## Perfect end-to-end transfer in a graded waveguide array

Light launched into the first of $N$ parallel, evanescently coupled guides can be delivered in full to the last one if the couplings are graded across the array. We derive the field in such an array at every distance, find the transfer length, and show that for even $N$ no other choice of constant couplings under the same upper limit gives a shorter one.

### Premises and coupled-mode equations

The guides, numbered $n=1,\dots,N$ with $N\ge2$, run along $z$. Their identical circular cores of index $n_\mathrm{co}$ lie in a row, without overlapping, in a host of index $n_\mathrm{cl}$. Let $g_n$ equal $n_\mathrm{co}^2-n_\mathrm{cl}^2$ inside core $n$ and zero elsewhere. The light has vacuum wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$. The results hold under four premises.

1. The medium is linear, lossless and independent of $z$. Guidance is weak, so that one polarisation component $E$ obeys the scalar equation $\nabla^2E+k^2\left(n_\mathrm{cl}^2+\sum_l g_l\right)E=0$.
2. Each guide, taken alone, carries one mode of this polarisation. Its real profile satisfies $\nabla_\perp^2\psi_n+k^2(n_\mathrm{cl}^2+g_n)\psi_n=\beta^2\psi_n$ and $\int\psi_n^2\,dS=1$. The propagation constant $\beta$ is common to all guides, which are then called synchronous.
3. The field is a sum of these modes travelling forward, $E=e^{i\beta z}\sum_m a_m(z)\psi_m$. The amplitudes vary slowly, and $d^2a_m/dz^2$ is dropped against $2\beta\,da_m/dz$.
4. The overlap between guides is weak. The $\psi_n$ are treated as orthonormal. Of the integrals $\int g_l\psi_n\psi_m\,dS$ with $l\ne m$, we retain those with $l=n$ and $m=n\pm1$. Couplings beyond nearest neighbours, and shifts of $\beta$ caused by the other cores, are thereby dropped.

Insert the expansion of premise 3 into the wave equation. The mode equation removes the transverse derivatives, the term in $\beta^2$ and the contribution of each mode's own core, leaving

$$
\sum_m\Big(2i\beta\frac{da_m}{dz}+k^2a_m\sum_{l\ne m}g_l\Big)\psi_m=0 .
$$

Multiply by $\psi_n$, integrate over the cross-section and apply premise 4:

$$
\frac{da_n}{dz}=i\left(\kappa_{n-1}a_{n-1}+\kappa_na_{n+1}\right),\qquad a_0=a_{N+1}=0, \tag{1}
$$

$$
\kappa_n=\frac{k^2}{2\beta}\int g_n\psi_n\psi_{n+1}\,dS,\qquad n=1,\dots,N-1 . \tag{2}
$$

The same $\kappa_n$ couples guide $n$ to guide $n+1$ and guide $n+1$ to guide $n$, because reflection in the plane midway between them exchanges the two cores and the two profiles. We choose the profiles positive, so that $\kappa_n>0$.

In vector form, Eq. (1) reads $d\mathbf a/dz=iC\mathbf a$. The matrix $C$ has the elements $C_{n,n+1}=C_{n+1,n}=\kappa_n$ and zeros elsewhere. Hence

$$
\mathbf a(z)=U(z)\,\mathbf a(0),\qquad U(z)=e^{iCz}. \tag{3}
$$

Since $C$ is real and symmetric, $U$ is unitary and $\sum_n|a_n|^2$ is conserved. We set this sum to one, so that $P_n=|a_n|^2$ is the fraction of the power in guide $n$. Perfect transfer at a length $L$ means that $a_1(0)=1$ leads to $P_N(L)=1$.

### The graded array as a single polynomial

Choose the couplings

$$
\kappa_n=\kappa_0\sqrt{n(N-n)},\qquad n=1,\dots,N-1, \tag{4}
$$

where $\kappa_0>0$ is a common scale. The grading runs across the array; each coupling is constant along $z$.

To solve the $N$ equations together, introduce two auxiliary variables $x$ and $y$ and the monomials

$$
f_n(x,y)=b_n\,x^{N-n}y^{n-1},\qquad b_n=\binom{N-1}{n-1}^{1/2}.
$$

They form a basis of the homogeneous polynomials of degree $N-1$. Writing the binomial coefficients as factorials gives

$$
\frac{b_{n+1}}{b_n}=\sqrt{\frac{N-n}{n}},\qquad b_{N+1-n}=b_n . \tag{5}
$$

The operator $y\,\partial_x$ trades one power of $x$ for one of $y$, and $x\,\partial_y$ does the reverse. With Eq. (5),

$$
y\,\partial_xf_n=(N-n)\frac{b_n}{b_{n+1}}f_{n+1}=\sqrt{n(N-n)}\;f_{n+1},
$$

$$
x\,\partial_yf_n=(n-1)\frac{b_n}{b_{n-1}}f_{n-1}=\sqrt{(n-1)(N-n+1)}\;f_{n-1}.
$$

At the ends, $y\,\partial_xf_N=0$ and $x\,\partial_yf_1=0$, which we express by setting $f_0=f_{N+1}=0$. The square roots are those of Eq. (4). The operator $D=y\,\partial_x+x\,\partial_y$ therefore obeys

$$
\kappa_0Df_n=\kappa_{n-1}f_{n-1}+\kappa_nf_{n+1}, \tag{6}
$$

so $\kappa_0D$ acts on the monomials as $C$ acts on the guides.

Now collect the amplitudes in the polynomial

$$
F(x,y;z)=\sum_{n=1}^Na_n(z)\,f_n(x,y).
$$

By Eq. (6), the coefficient of $f_n$ in $\kappa_0DF$ is $\kappa_{n-1}a_{n-1}+\kappa_na_{n+1}$. As the $f_n$ are linearly independent, the system (1) is equivalent to the single equation

$$
\frac{\partial F}{\partial\theta}=iDF,\qquad \theta=\kappa_0z . \tag{7}
$$

### Solution for any input

Define

$$
X=x\cos\theta+iy\sin\theta,\qquad Y=y\cos\theta+ix\sin\theta .
$$

Differentiation gives $\partial_\theta X=iY$ and $\partial_\theta Y=iX$, while $DX=Y$ and $DY=X$. Both $\partial_\theta$ and $D$ are first-order derivatives, so for any polynomial $G$ the chain rule yields

$$
\partial_\theta G(X,Y)=i\left(Y\,\partial_XG+X\,\partial_YG\right)=iD\,G(X,Y).
$$

Thus $G(X,Y)$ solves Eq. (7). At $\theta=0$ we have $X=x$ and $Y=y$, so the initial condition is met by taking for $G$ the input polynomial $F_0(x,y)=F(x,y;0)$:

$$
F(x,y;z)=F_0\left(x\cos\theta+iy\sin\theta,\;y\cos\theta+ix\sin\theta\right). \tag{8}
$$

A linear substitution keeps the polynomial homogeneous of degree $N-1$. Its coefficients therefore solve Eq. (1), and they are the unique solution because Eq. (1) is a linear system with constant coefficients and given initial values.

### Transfer from the first guide to the last

Launch the light into guide 1, so that $F_0=f_1=x^{N-1}$. Equation (8) and the binomial theorem give

$$
F=(x\cos\theta+iy\sin\theta)^{N-1}=\sum_{n=1}^Nb_n^2\,(\cos\theta)^{N-n}(i\sin\theta)^{n-1}x^{N-n}y^{n-1}.
$$

One factor $b_n$ belongs to $f_n$, and what remains is the amplitude:

$$
a_n(z)=i^{\,n-1}\binom{N-1}{n-1}^{1/2}\cos^{N-n}(\kappa_0z)\,\sin^{n-1}(\kappa_0z). \tag{9}
$$

The powers form a binomial distribution,

$$
P_n=\binom{N-1}{n-1}p^{\,n-1}(1-p)^{N-n},\qquad p=\sin^2(\kappa_0z),
$$

in which $n-1$ counts the successes in $N-1$ trials of probability $p$. The mean guide number and its variance are accordingly

$$
\langle n\rangle=1+(N-1)\sin^2(\kappa_0z),\qquad \sigma^2=\frac{N-1}{4}\sin^2(2\kappa_0z). \tag{10}
$$

The beam spreads until it reaches the middle of the array, at $\kappa_0z=\pi/4$, and then contracts as it moves on. The power in the last guide is

$$
P_N(z)=\sin^{2(N-1)}(\kappa_0z),
$$

and it first reaches one at

$$
\boxed{L=\frac{\pi}{2\kappa_0}}\,. \tag{11}
$$

At this length every other amplitude in Eq. (9) vanishes, since each contains a positive power of $\cos(\kappa_0z)$.

The same length mirrors an arbitrary input. At $\theta=\pi/2$, Eq. (8) becomes $F=F_0(iy,ix)=i^{\,N-1}F_0(y,x)$. The symmetry of $b_n$ in Eq. (5) gives $f_n(y,x)=f_{N+1-n}(x,y)$, and so

$$
a_n(L)=i^{\,N-1}a_{N+1-n}(0). \tag{12}
$$

In matrix form $U(L)=i^{\,N-1}R$, where $R$ reverses the order of the guides. The phase factor is the same for all guides, so their relative phases are carried over to the mirrored positions.

Suppose that the length, or the common scale of all the couplings, is in error, so that $\kappa_0z=(1+\epsilon)\pi/2$. Then

$$
P_N=\cos^{2(N-1)}\!\left(\frac{\pi\epsilon}{2}\right).
$$

Around $\epsilon=0$ the output stays at or above a target $P_\mathrm t$ in the interval

$$
|\epsilon|\le\epsilon_\mathrm t=\frac2\pi\arccos\left(P_\mathrm t^{\,1/[2(N-1)]}\right). \tag{13}
$$

### Length at a fixed largest coupling

Equation (11) does not contain $N$, but at fixed $\kappa_0$ the central couplings grow with $N$. If a smallest allowed spacing sets an upper limit $\kappa_{\max}$ on the coupling, $\kappa_0$ must be chosen to respect it. Completing the square,

$$
n(N-n)=\frac{N^2}{4}-\left(n-\frac N2\right)^2,
$$

shows that the largest coupling belongs to the integer $n$ nearest to $N/2$. For even $N$ this is $n=N/2$, so $\kappa_{\max}=\kappa_0N/2$ and Eq. (11) becomes

$$
\boxed{L=\frac{\pi N}{4\kappa_{\max}}}\qquad(N\text{ even}). \tag{14}
$$

For odd $N$ the two couplings with $n=(N\pm1)/2$ are the largest. Then $\kappa_{\max}=\tfrac12\kappa_0\sqrt{N^2-1}$ and $L=\pi\sqrt{N^2-1}/(4\kappa_{\max})$.

### No shorter array exists for even N

Consider now any positive, $z$-independent couplings $\kappa_n\le\kappa_{\max}$ in Eq. (1) that give perfect transfer at some length $L$. Let $\mathbf e_n$ be the unit vector for light in guide $n$, with $\mathbf e_0=\mathbf e_{N+1}=0$. Writing $U=U(L)$, we have $U\mathbf e_1=e^{i\phi}\mathbf e_N$ for some phase $\phi$. The bound follows in three steps.

**The array is mirror symmetric.** Suppose that $U\mathbf e_m=e^{i\phi}\mathbf e_{N+1-m}$ for $m\le n$ and that $\kappa_m=\kappa_{N-m}$ for $1\le m<n$. This is true for $n=1$. Apply $U$ to $C\mathbf e_n=\kappa_{n-1}\mathbf e_{n-1}+\kappa_n\mathbf e_{n+1}$ and use $UC=CU$. The terms in $\mathbf e_{N+2-n}$ cancel, leaving

$$
\kappa_nU\mathbf e_{n+1}=e^{i\phi}\kappa_{N-n}\mathbf e_{N-n}.
$$

Because $U$ preserves the norm, $\kappa_n=\kappa_{N-n}$, and then $U\mathbf e_{n+1}=e^{i\phi}\mathbf e_{N-n}$. By induction $U=e^{i\phi}R$, and $R$ commutes with $C$.

**The supermodes alternate in parity.** The supermodes are the real normalised eigenvectors $\mathbf v_j$ of $C$; with eigenvalue $\mu_j$, a supermode has the propagation constant $\beta+\mu_j$. Since no coupling vanishes, the eigenvalue equation fixes all components of an eigenvector in turn from the first. The first component is therefore nonzero and the eigenvalues are simple, and we order them as $\mu_1>\dots>\mu_N$. It follows that $R\mathbf v_j=r_j\mathbf v_j$ with $r_j=\pm1$.

Express the corner element of $(\mu-C)^{-1}$ once by the eigenvector expansion and once by Cramer's rule. The minor involved is triangular, with the entries $-\kappa_n$ on its diagonal, and its sign cancels that of the cofactor:

$$
\sum_j\frac{v_{j,1}\,v_{j,N}}{\mu-\mu_j}=\frac{\kappa_1\kappa_2\cdots\kappa_{N-1}}{\prod_l(\mu-\mu_l)} .
$$

Taking the residue at $\mu_j$ and using $v_{j,N}=r_jv_{j,1}$ gives

$$
r_j\,v_{j,1}^2=\frac{\kappa_1\kappa_2\cdots\kappa_{N-1}}{\prod_{l\ne j}(\mu_j-\mu_l)} .
$$

The denominator has $j-1$ negative factors, so $r_j=(-1)^{j-1}$.

**The central coupling bounds every second gap.** Acting on $\mathbf v_j$, the relation $U=e^{i\phi}R$ gives $e^{i\mu_jL}=(-1)^{j-1}e^{i\phi}$. Each product $(\mu_j-\mu_{j+1})L$ is thus a positive odd multiple of $\pi$, and each gap is at least $\pi/L$. For even $N$, the diagonal of $RC$ in the basis of the guides holds two entries $\kappa_{N/2}$ and is otherwise zero. Evaluating the trace of $RC$ in this basis and in the basis of the supermodes,

$$
2\kappa_{N/2}=(\mu_1-\mu_2)+(\mu_3-\mu_4)+\dots+(\mu_{N-1}-\mu_N)\ge\frac N2\,\frac\pi L .
$$

With $\kappa_{N/2}\le\kappa_{\max}$ this yields

$$
L\ge\frac{\pi N}{4\kappa_{\max}} . \tag{15}
$$

The graded array attains this bound, as its spectrum confirms. Since $D(x\pm y)=\pm(x\pm y)$, its supermodes are represented by the polynomials $(x+y)^{N-j}(x-y)^{j-1}$, with

$$
\mu_j=\kappa_0(N+1-2j).
$$

Every gap equals $2\kappa_0=\pi/L$, the smallest value that perfect transfer permits.

### Numerical illustration: twenty guides in silica

Take $N$ = 20 laser-written guides at $\lambda$ = 800 nm, modelled as step-index cores. We assume a host index $n_\mathrm{cl}$ = 1.45, an index step $n_\mathrm{co}-n_\mathrm{cl}$ = 0.004, a core radius $\rho$ = 2.5 µm and a largest coupling $\kappa_{\max}$ = 0.2 mm⁻¹. The numbers below belong to this model.

To turn couplings into spacings we evaluate Eq. (2). At a distance $r$ from the axis of a guide, the mode is $\psi=A\,J_0(ur/\rho)/J_0(u)$ in the core and $\psi=A\,K_0(wr/\rho)/K_0(w)$ outside. Here $J_\nu$ denotes a Bessel function, $I_\nu$ and $K_\nu$ denote modified Bessel functions, and

$$
w^2=\rho^2(\beta^2-k^2n_\mathrm{cl}^2),\qquad u^2+w^2=V^2=k^2\rho^2(n_\mathrm{co}^2-n_\mathrm{cl}^2).
$$

Continuity of the radial derivative requires

$$
\frac{uJ_1(u)}{J_0(u)}=\frac{wK_1(w)}{K_0(w)} . \tag{16}
$$

Lommel's integrals and Eq. (16) give the normalisation,

$$
1=\pi\rho^2A^2\left[\frac{J_1^2(u)}{J_0^2(u)}+\frac{K_1^2(w)}{K_0^2(w)}\right]=\pi\rho^2A^2\,\frac{V^2K_1^2(w)}{u^2K_0^2(w)} .
$$

Let the neighbouring axis lie at a distance $d>2\rho$. By Graf's addition theorem, the neighbour's mode averaged around a circle of radius $r\le\rho$ is $A\,K_0(wd/\rho)\,I_0(wr/\rho)/K_0(w)$. With $s=r/\rho$, the remaining radial integral is

$$
\int_0^1J_0(us)I_0(ws)\,s\,ds=\frac{uJ_1(u)I_0(w)+wJ_0(u)I_1(w)}{V^2}=\frac{J_0(u)}{V^2K_0(w)},
$$

where the last step uses Eq. (16) and the Wronskian $I_0K_1+I_1K_0=1/w$. The integral of $\psi_n\psi_{n+1}$ over the core is then $2\pi\rho^2A^2K_0(wd/\rho)/[V^2K_0^2(w)]$. Multiplying by $V^2/(2\beta\rho^2)$, as Eq. (2) requires, and eliminating $A$ gives

$$
\kappa(d)=\frac{u^2}{\beta\rho^2V^2}\,\frac{K_0(wd/\rho)}{K_1^2(w)} . \tag{17}
$$

Since $K_0$ decreases monotonically, each coupling fixes one spacing.

The model has $V$ = 2.12, below the first zero of $J_0$ at 2.405, where the second mode sets in; the guides are single-mode, as premise 2 demands. Equation (16) gives $u$ = 1.57 and $w$ = 1.42, whence $\beta/k$ = 1.4518. The coupling scale is $\kappa_0=2\kappa_{\max}/N$ = 0.0200 mm⁻¹. Equations (4) and (17) then give the centre-to-centre spacing $d_n$ between guides $n$ and $n+1$:

| $n$ | $\kappa_n$ (mm⁻¹) | $d_n$ (µm) |
|---|---|---|
| 1, 19 | 0.0872 | 10.752 |
| 2, 18 | 0.1200 | 10.233 |
| 3, 17 | 0.1428 | 9.951 |
| 4, 16 | 0.1600 | 9.767 |
| 5, 15 | 0.1732 | 9.639 |
| 6, 14 | 0.1833 | 9.547 |
| 7, 13 | 0.1908 | 9.483 |
| 8, 12 | 0.1960 | 9.440 |
| 9, 11 | 0.1990 | 9.415 |
| 10 | 0.2000 | 9.407 |

All spacings exceed the core diameter, and the axes of the two outer guides are 186 µm apart. By Eq. (14) the transfer length is $L$ = 78.5 mm.

Halfway along, at $z$ = 39.3 mm, light launched into guide 1 is centred between guides 10 and 11. Each of these carries 17.6 % of the power, and Eq. (10) gives a width $\sigma$ = 2.18 in guide number. At $z=L$ all the power is in guide 20, with amplitude $a_{20}=i^{19}=-i$. For a target $P_\mathrm t$ = 0.99, Eq. (13) allows an error of ±1.46 % in the product $\kappa_0z$, which at the design couplings corresponds to ±1.15 mm in the length of the array.

The power fraction $P_n$ from Eq. (9) is plotted against $z$ for six of the $N$ = 20 guides, with $\kappa_0$ = 0.0200 mm⁻¹ and the light launched into guide 1. The inner guides light up in turn, each holding only part of the power because the beam is spread over several of them, and the curves of guides 10 and 11 cross at $L/2$. The second half of the transfer mirrors the first, and all the power gathers in guide 20 at $L$ = 78.5 mm.

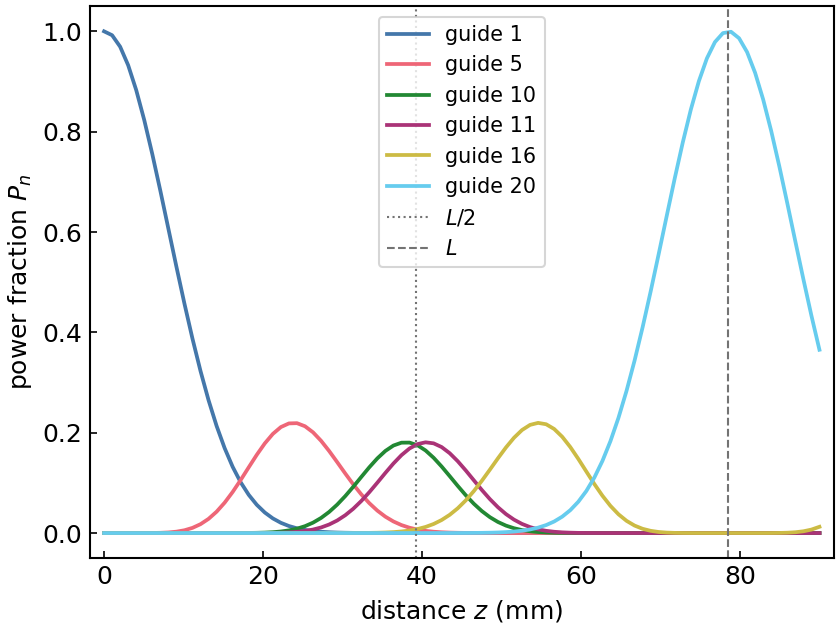

